Appendix: Linearised lifetime and defect parameter solution curve for FeGa pairs in Ga-doped Si

A.1 Definitions

Iron–gallium pairs in p-type Si are modelled as N_t identical, independent defects per volume. Each has one level E_t and is either empty or filled with one electron. The electron and hole capture coefficients are c_n and c_p, and

τ_n0 = 1/(N_t c_n), τ_p0 = 1/(N_t c_p), k = c_n/c_p = τ_p0/τ_n0.

The equilibrium densities are n0 and p0. Under illumination the densities are n = n0 + Δn and p = p0 + Δn, with equal excess densities of electrons and holes. The premises n0 ≪ Δn and n0 ≪ p0 give n = Δn, p = p0 + n and np ≫ n_i², where n_i² = n0 p0. The lifetime of the pair channel is τ = Δn/R, with R its net recombination rate per volume. The injection variable is X = n/p, which lies between 0 and 1.

For band edges E_c and E_v, effective densities of states N_c and N_v, and non-degenerate carriers, let

n1 = N_c exp[−(E_c − E_t)/k_BT], p1 = N_v exp[−(E_t − E_v)/k_BT], n1 p1 = n_i².

The degeneracy factor of the level is absorbed in E_t. In equilibrium the ratio of filled to empty defects is exp[(E_F − E_t)/k_BT], with E_F the Fermi level. Detailed balance with each band then fixes the emission rates of one defect: c_n n1 for an electron from a filled defect, and c_p p1 for a hole from an empty one. These rates are kept under illumination.

A.2 Result

The lifetime is linear in X:

τ = τ_n0 [1 + k n1/p0 + p1/p0 + X (k − k n1/p0 − p1/p0)]. (1)

Let A be the intercept at X = 0, B the value extrapolated to X = 1 (intercept plus slope), and r = B/A. One line fixes A and B, but there are three unknowns: τ_n0, k and E_t. Every level for which

k(E_t) = [r (1 + p1/p0) − 1] / [1 − r n1/p0] (2)

is positive and finite reproduces the line, with τ_n0 = B/(1 + k).

At one temperature, the curves for different p0 pass through two common points. These have the same k and levels E_t and E_t′ related by

E_c − E_t′ = E_t − E_v + k_BT ln(k N_c/N_v). (3)

The two points merge if k n1 = p1. Curves for different temperatures share the true point if k and the position of the level in the gap do not change. The partner level (3) in general moves with temperature.

A.3 First derivation: balance of the occupation

Let f be the filled fraction of the defects. In steady state the net capture of electrons equals the net capture of holes:

c_n [n(1 − f) − n1 f] = c_p [p f − p1(1 − f)].

Solving for f gives

f = (c_n n + c_p p1) / [c_n(n + n1) + c_p(p + p1)].

Inserting f into R = N_t c_n [n(1 − f) − n1 f] gives the Shockley–Read–Hall rate

R = (np − n_i²) / [τ_p0(n + n1) + τ_n0(p + p1)].

With np ≫ n_i² and τ = n/R,

τ = τ_n0 [1 + p1/p + k n/p + k n1/p].

Since p0 = p − n = p(1 − X), the reciprocal hole density is 1/p = (1 − X)/p0. Therefore

τ = τ_n0 [1 + kX + (1 − X)(k n1 + p1)/p0],

and collecting the terms in X gives (1).

The intercept is A = τ_n0 [1 + (k n1 + p1)/p0]. Adding the slope cancels the terms in n1 and p1, so B = τ_n0(1 + k). Division removes τ_n0:

1 + k = r [1 + (k n1 + p1)/p0]. (4)

This equation is linear in k, and solving it gives (2).

Now take two samples a and b at the same temperature, with p0 = p_a and p_b and ratios r_a and r_b. The pair density may differ between them, because N_t cancels in r. At a crossing both curves have the same k and the same S = k n1 + p1. Equation (4) for each sample reads

p_a + S = (1 + k) p_a/r_a, p_b + S = (1 + k) p_b/r_b.

Subtraction gives

1 + k = (p_a − p_b) / (p_a/r_a − p_b/r_b), (5)

and either equation then gives S. Replacing p1 by n_i²/n1 in S = k n1 + p1 leaves

k n1² − S n1 + n_i² = 0.

The product of the two roots is n_i²/k. If one root is n1, the other is n1′ = n_i²/(k n1) = p1/k. Taking the logarithm of n1′ = p1/k gives (3). The partner has the same k and S, hence the same A and B for every p0 at this temperature. Further doping levels at this temperature therefore cannot separate the two candidates.

For a second temperature, let k, E_t − E_v, the gap and N_c/N_v be unchanged. The true pair (k, E_t) generates both lines and so lies on both curves. By (3), the partner stays in place if k N_c/N_v = 1 and moves linearly with T otherwise.

A.4 Second derivation: counting cycles of one defect

Follow a single defect in time at fixed n and p. It leaves the empty state at the total rate a = c_n n + c_p p1, and the filled state at the total rate b = c_p p + c_n n1. Waiting times are exponential, so a full cycle from empty to filled and back lasts 1/a + 1/b on average.

A cycle counts +1 if it consists of electron capture followed by hole capture. This has probability (c_n n/a)(c_p p/b). It counts −1 if it consists of hole emission followed by electron emission, with probability (c_p p1/a)(c_n n1/b). In the two remaining cases the defect exchanges a carrier with one band and returns it, which counts 0. By the renewal–reward theorem, the long-time net rate per defect is the mean count divided by the mean duration:

R/N_t = c_n c_p (np − n1 p1)/(a + b).

With np ≫ n1 p1 and p = p0 + n, the lifetime n/R becomes

τ = [τ_n0(p0 + p1) + τ_p0 n1 + (τ_n0 + τ_p0) n] / (p0 + n).

The injection variable has the same denominator, X = n/(p0 + n), and 1 − X = p0/(p0 + n). Any ratio (α + βn)/(p0 + n), with α and β independent of n, equals (α/p0)(1 − X) + βX. The lifetime is thus a straight line in X, fixed by its two ends:

τ = (1 − X) A + X B,
A = lim(n → 0) τ = τ_n0 [1 + (k n1 + p1)/p0],
B = lim(n → ∞) τ = τ_n0 (1 + k).

Writing out the two terms gives (1).

For the solution curve, choose k first and look for the level. The ratio r = B/A requires k n1 + p1 to have the value

S(k) = p0 [(1 + k)/r − 1]. (6)

Let E_m be the energy at which k n1 = p1:

E_m = (E_c + E_v)/2 + (k_BT/2) ln[N_v/(k N_c)].

Measured from E_m, the two terms k n1 and p1 are n_i√k exp[±(E_t − E_m)/k_BT], so their sum is

S = 2 n_i √k cosh[(E_t − E_m)/k_BT].

For S(k) ≥ 2 n_i √k the levels are therefore

E_t = E_m ± k_BT arcosh[S(k)/(2 n_i √k)]. (7)

This is the solution curve with k as its parameter. Solving k n1 + p1 = S(k) for k instead of E_t turns it into (2).

In a plane with axes k and S, equation (6) is a straight line of slope p0/r. For lines generated by one defect with true values k* and S*, the slope is (p0 + S*)/(1 + k*), which differs between samples of different p0. Two such lines meet at the single point (k*, S*), and the line of any further sample at that temperature passes through it too. By (7) this point corresponds to two levels, mirror images about E_m. The partner is E_t′ = 2E_m − E_t, which is (3). A change of temperature shifts the mirror energy E_m and thereby the partner, under the conditions stated at the end of A.3.

A.5 Numbers for a model pair

The gap of Si is 1.12 eV (compiled value for 300 K, listed by Dahvyd Wing 2021). The model holds it fixed at all temperatures used. Assumed parameters are N_c = 3 × 10¹⁹ cm⁻³ and N_v = 2 × 10¹⁹ cm⁻³ at 300 K, both scaling as T^(3/2), a level 0.2 eV above E_v, and k = 2. The level, k and p0 are assumed independent of temperature. The results belong to this model pair. Equation (1) generates four lines:

a: p0 = 10¹⁶ cm⁻³, T = 300 K, r = 1.601
b: p0 = 3 × 10¹⁶ cm⁻³, T = 300 K, r = 2.324
c: p0 = 10¹⁶ cm⁻³, T = 350 K, r = 0.6939
d: p0 = 10¹⁶ cm⁻³, T = 325 K, r = 1.077

Line a alone is also reproduced by a level 0.3 eV above E_v with k = 0.631, if τ_n0 is 1.84 times its true value.

Lines a and b together give k = 2.00 from (5). Their curves cross at 0.2000 eV and 0.8916 eV above E_v.

The ratio k from (2) is plotted against the level position E_t − E_v for lines a and b, with p0 = 10¹⁶ cm⁻³ and 3 × 10¹⁶ cm⁻³, both at T = 300 K. Each curve is nearly flat around midgap and rises steeply towards both sides. The two curves are separate at midgap but meet at the same k on either side, once at the true level and once at its partner.

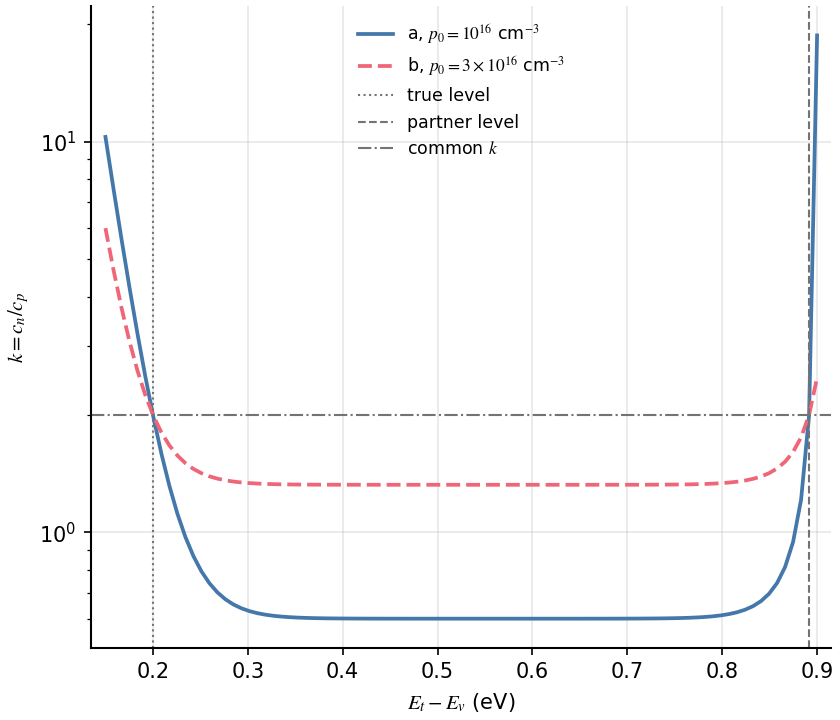

At 350 K the partner with the true k lies at 0.8869 eV. The curves of a and c cross at the true point, at 0.1136 eV, where k = 40.1, and at 0.8880 eV, where k = 1.54. At the latter two energies the curve of d gives k = 42.1 and k = 0.980, respectively. The third temperature thus rejects both crossings, the first by a difference of 4.9 % in k.

A.6 What each route assumes

Both routes assume one level with two charge states, equal excess densities, n0 ≪ Δn, n0 ≪ p0, non-degenerate carriers and emission rates fixed by detailed balance. N_t, c_n and c_p must stay constant along one line, so pairs may neither form nor dissociate during the injection sweep. The lifetime must be that of the pair channel alone. Crossings between samples require the same k and E_t in each.

The first route assumes that the mean occupation of the defects is stationary and that the capture rates are products of mean densities and mean occupations. It needs no statement about the order or the waiting times of single events.

The second route assumes that each defect jumps at constant rates without memory, and that n and p stay fixed over many cycles. It replaces the balance equation for f by an average over cycles.